Appendix A. Resonant scatterers and midgap states in graphene

A.1 Premises and conventions

Graphene is modelled as a plane of independent massless Dirac electrons of speed v and charge −e, with two spin states and two valleys. In one valley the wave function is a spinor ψ = (ψ_A, ψ_B) of amplitudes on the two sublattices. At energy E in a scalar potential V it obeys

−iħv(∂_x − i∂_y)ψ_B = (E − V)ψ_A,
−iħv(∂_x + i∂_y)ψ_A = (E − V)ψ_B.   (A1)

The equations of the other valley follow by the reflection x → −x. The free bands E = ±ħvk touch at E = 0, and a solution at that energy which decays away from a scatterer is called a midgap state. Scattering is treated at E = ħvk > 0 under three premises.

(i) Each scatterer is static, circularly symmetric and confined to r ≤ R, and it conserves particle number, spin and valley.

(ii) The wavelength is long: z = kR ≪ 1.

(iii) The scatterers lie at random with areal density nᵢ and act independently. Transport obeys the Boltzmann equation at zero temperature, with a mean free path ℓ such that kℓ ≫ 1.

A.2 Partial waves

In polar coordinates ∂_x ± i∂_y = exp(±iθ)[∂_r ± (i/r)∂_θ]. For integer m, the spinor

ψₘ = (u(r) exp(imθ), i w(r) exp(i(m+1)θ))   (A2)

has total angular momentum j = m + 1/2 and reduces (A1) to

u′ − (m/r)u = −κw,   w′ + [(m+1)/r]w = κu,   (A3)

where κ = (E − V)/ħv. For constant κ these are the recurrence relations of the Bessel functions J and Y of argument κr. Outside the scatterer κ = k, and the phase shift δₘ, taken between −π/2 and π/2, is defined by

u = Jₘ(kr) cos δₘ − Yₘ(kr) sin δₘ,
w = Jₘ₊₁(kr) cos δₘ − Yₘ₊₁(kr) sin δₘ.   (A4)

The radial current belonging to (A1) is 2v Re[exp(−iθ)ψ_A*ψ_B], which equals 2v Re(iu*w) in one channel. By (i) it vanishes at r = R, so the ratio ρₘ = u(R)/w(R) imposed by the interior is real. Inserting (A4) in this ratio gives

tan δₘ = [Jₘ(z) − ρₘJₘ₊₁(z)]/[Yₘ(z) − ρₘYₘ₊₁(z)].   (A5)

A.3 Transport cross section

By the Jacobi–Anger expansion, the incident wave (1, 1) exp(ikx)/√2 is the sum of the spinors (A2) with u = Jₘ, w = Jₘ₊₁ and coefficients iᵐ/√2. The scattering state is the sum of the solutions (A4) with coefficients iᵐ exp(iδₘ)/√2, because the identity

exp(iδ)(J cos δ − Y sin δ) = J + ½[exp(2iδ) − 1](J + iY)

splits it into the incident wave and outgoing waves. At large r,

Jₘ(kr) + iYₘ(kr) → √(2/(πkr)) exp[i(kr − mπ/2 − π/4)].

The outgoing part is therefore f(θ)(1, exp(iθ)) exp(ikr)/√(2r), with

f(θ) = [exp(−iπ/4)/√(2πk)] Σₘ aₘ exp(imθ),   aₘ = exp(2iδₘ) − 1.   (A6)

The incident current is v and the outgoing radial current is v|f|²/r, so the differential cross section, a length, is |f|². The transport cross section is defined as σ_tr = ∫(1 − cos θ)|f|² dθ over the full circle. In this integral the term 1 pairs equal values of m, and cos θ pairs neighbouring ones:

σ_tr = (1/k) Σₘ [|aₘ|² − Re(aₘ*aₘ₊₁)] = (1/(2k)) Σₘ |aₘ₊₁ − aₘ|².

Since |aₘ₊₁ − aₘ| = 2|sin(δₘ₊₁ − δₘ)|,

σ_tr = (2/k) Σₘ sin²(δₘ₊₁ − δₘ).   (A7)

A.4 A midgap state in the channel j = 1/2 makes the phase shift logarithmic

Under (ii) the Bessel functions take their small-argument forms

Jₘ(z) ≈ (z/2)ᵐ/m!   for m ≥ 0,
Yₘ(z) ≈ −[(m−1)!/π](2/z)ᵐ   for m ≥ 1,
Y₀(z) ≈ −2Λ/π,   Λ = ln(2/z) − γ,   (A8)

where γ is Euler's constant. Negative orders follow from J₋ₘ = (−1)ᵐJₘ and Y₋ₘ = (−1)ᵐYₘ. Take the channel m = 0, and let ρ₀ be a smooth function of k that is finite at k = 0. Then (A5) becomes

tan δ₀ ≈ (π/2)/(ρ₀/z − Λ).   (A9)

If ρ₀ is nonzero at k = 0, the term ρ₀/z dominates as z → 0, and tan δ₀ ≈ πz/(2ρ₀) vanishes linearly with k.

The case ρ₀ = 0 at k = 0 is the case of a midgap state in this channel. To see this, set κ = 0 in (A3). The equations decouple, and the exterior solutions are u ∝ rᵐ and w ∝ r⁻ᵐ⁻¹. For m = 0, u is constant, so the solution decays if and only if u(R) = 0. The state is then

ψ ∝ (0, exp(iθ)/r).

Outside the scatterer it lies on one sublattice, and its norm between the radii R and L is 2π ln(L/R). It is thus bound in the marginal sense that it decays while its norm diverges logarithmically.

With such a state present, smoothness gives ρ₀ = cz + O(z²) with a constant c. The term of order 1/z drops out of (A9), leaving

tan δ₀ ≈ −π/[2(Λ − c)].   (A10)

The phase shift now vanishes as the inverse of a logarithm. Because Λ − c is Λ evaluated for the radius R exp(c), the interior enters (A10) as a rescaling of R.

A.5 The vacancy-like scatterer

A vacancy-like scatterer is defined by removing the disc r < R and requiring ψ_A = 0 on its rim. Then ρₘ = 0 in every channel at every energy, so the midgap state exists and c = 0. Equation (A5) reduces to tan δₘ = Jₘ(z)/Yₘ(z), which implies δ₋ₘ = δₘ. With (A8),

tan δ₀ ≈ −π/(2Λ),
tan δₘ ≈ −π(z/2)²ᵐ/[m!(m−1)!]   for m ≥ 1.   (A11)

The rim also admits decaying zero-energy solutions with m ≥ 1, but by (A11) the phase shifts of those channels vanish as powers of z. So does that of j = −1/2, for which tan δ₋₁ ≈ −πz²/4. The logarithm thus appears in the single channel j = +1/2.

The reflection that leads to the other valley preserves the boundary condition and reverses j. That valley has its resonant channel at j = −1/2 and the same σ_tr. Imposing ψ_B = 0 instead shifts the index m of all phase shifts by one, which leaves (A7) unchanged.

Two terms of (A7) contain δ₀, and each equals sin²(δ₀ − δ₁). Dropping δ₁ changes them by the relative amount 2δ₁ cot δ₀ ≈ z²Λ, which tends to zero with z. The other terms of the sum are of order z⁴ or smaller. With sin²δ₀ = 1/(1 + cot²δ₀),

σ_tr ≈ (4/k) sin²δ₀ = π²/[k(Λ² + π²/4)].   (A12)

Under the stronger condition |ln kR| ≫ 1, the constant ln 2 − γ in Λ and the term π²/4 drop out at leading order:

tan δ₀ ≈ π/[2 ln(kR)],   σ_tr ≈ π²/[k ln²(kR)].   (A13)

A.6 The weak disc

For comparison take V = V₀ for r < R and V = 0 outside, with strength η = V₀R/ħv and |η| ≪ 1. The interior solution of (A3) that is regular at the origin is u = Jₘ(κr), w = Jₘ₊₁(κr). Both components are continuous at a finite step, since (A3) is of first order. Hence ρₘ = Jₘ(s)/Jₘ₊₁(s), with s = κR = z − η. The rules for negative orders, applied to (A5), give δ₋ₘ₋₁ = δₘ, so the channels j and −j have equal phase shifts.

For m ≥ 0, (A8) gives ρₘ ≈ 2(m+1)/s. The numerator of (A5) becomes Jₘ(z)(1 − z/s) = −(η/s)Jₘ(z). In the denominator the first term is smaller than the second by a factor of order zs, or zsΛ for m = 0. Keeping the second,

tan δₘ ≈ −πη(z/2)²ᵐ⁺¹/[2 m!(m+1)!].   (A14)

The leading phase shifts are δ₀ = δ₋₁ ≈ −πηz/4. In (A7) the term containing their difference vanishes, and the two adjacent terms each contribute δ₀² to the sum:

σ_tr ≈ (4/k)δ₀² = (π²/4)(V₀/ħv)² kR⁴.   (A15)

As k → 0 this cross section vanishes, whereas (A12) diverges.

A.7 Conductivity

From here on k is the Fermi wave number. With four states per wave vector, the electron density is n = k²/π and the density of states per area is D = 2k/(πħv).

In a weak field ℰ along x, write the distribution as F(E) + χ(E) cos φ, where F is the Fermi step and φ is the direction of motion. By (iii), deflections into the interval dθ occur at the rate nᵢv|f|² dθ. The function |f|² is even in θ, because δ₋ₘ = δₘ makes f even and δ₋ₘ₋₁ = δₘ makes exp(iθ/2)f even. The term in sin θ therefore drops out of the collision integral:

nᵢvχ ∫|f|²[cos(φ + θ) − cos φ] dθ = −(χ/τ) cos φ,   1/τ = nᵢvσ_tr.

Equating this to the driving term −eℰvF′ cos φ gives χ = eℰvτF′. The current density is −e∫D(vχ/2) dE, the factor 1/2 being the angular mean of cos²φ. Since −F′ is a delta function at the Fermi energy, the sheet conductivity is

G = e²v²τD/2 = (2e²/h)kℓ,   ℓ = vτ = 1/(nᵢσ_tr).   (A16)

For vacancy-like scatterers, (A12) and k² = πn give

G ≈ (2e²/(πh))(n/nᵢ)(Λ² + π²/4),   (A17)

and for |ln kR| ≫ 1,

G ≈ (2e²/(πh))(n/nᵢ) ln²(R√(πn)).   (A18)

The conductivity is proportional to n up to the squared logarithm, and it does not contain v. For weak discs, (A15) gives instead

G ≈ 8e²/(π²h nᵢR²η²),   (A19)

which is independent of n.

A.8 Numerical illustration: hydrogen adatoms

Take H adatoms on graphene at nᵢ = 10¹² cm⁻² and an electron density n = 4 × 10¹² cm⁻². Each adatom is assumed to act as the vacancy-like scatterer of Section A.5, with an assumed radius R = 0.2 nm. The speed is assumed to be v = 10⁶ m/s. The results below are those of this model.

The Fermi wave number is k = 0.354 nm⁻¹, so z = 0.0709 and Λ = 2.76. The resonant phase shift is δ₀ = −0.517 rad, against δ₁ = δ₋₁ = −0.00391 rad in the neighbouring channels. Equation (A12) gives σ_tr = 2.76 nm, which is 6.9 times the diameter of the scatterer. The mean free path is ℓ = 36.3 nm and kℓ = 12.9. Thus z is below a tenth and kℓ is above ten, in line with premises (ii) and (iii).

Equation (A17) gives G = 25.7 e²/h, corresponding to a mobility G/(ne) = 1550 cm²/(V s). Summing (A7) with the unexpanded Bessel functions gives 26.1 e²/h. The leading-logarithm form (A18) gives 17.8 e²/h, which lies 31 percent below (A17), because it has ln²z = 7.00 in place of Λ² + π²/4 = 10.1.

The conductivity rises somewhat less than linearly with n, because Λ falls as the density grows. In the plot of G against n, at fixed nᵢ = 10¹² cm⁻² and R = 0.2 nm, (A17) stays close to the sum (A7) with unexpanded Bessel functions throughout. The leading-logarithm form (A18) lies well below both, and the gap widens with increasing density.

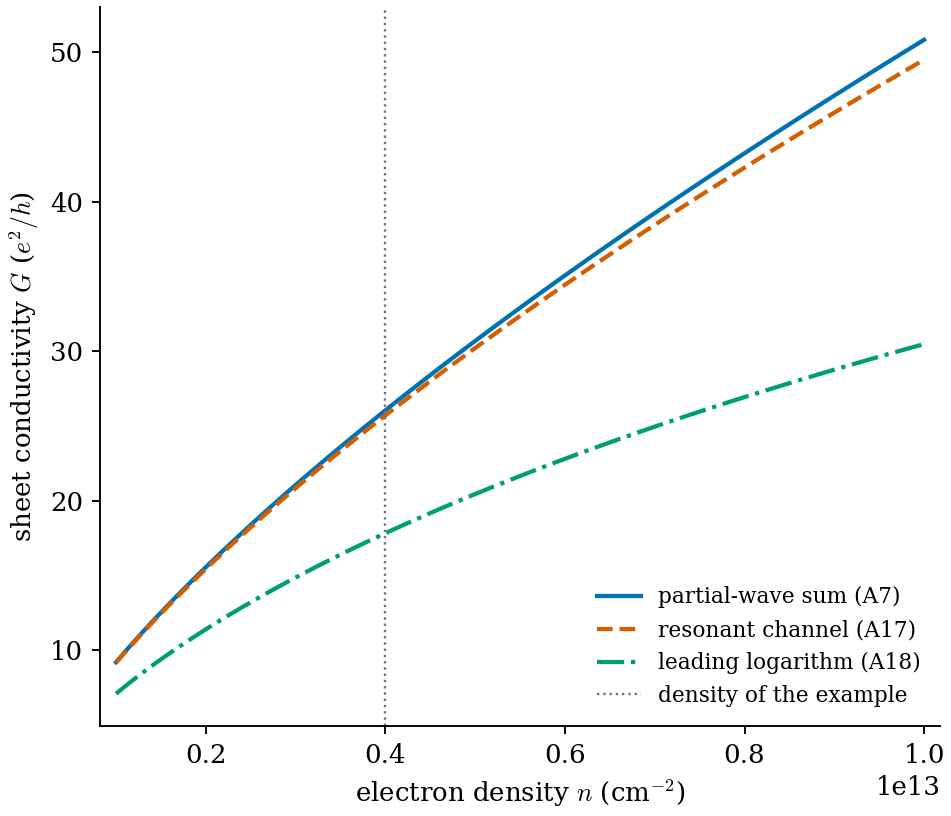

A weak disc of the same radius with an assumed height V₀ = 0.2 eV has η = 0.0608, and (A15) gives σ_tr = 1.29 × 10⁻⁴ nm. At equal nᵢ and n, the vacancy-like scatterers therefore produce a resistivity 2.1 × 10⁴ times that of the weak discs.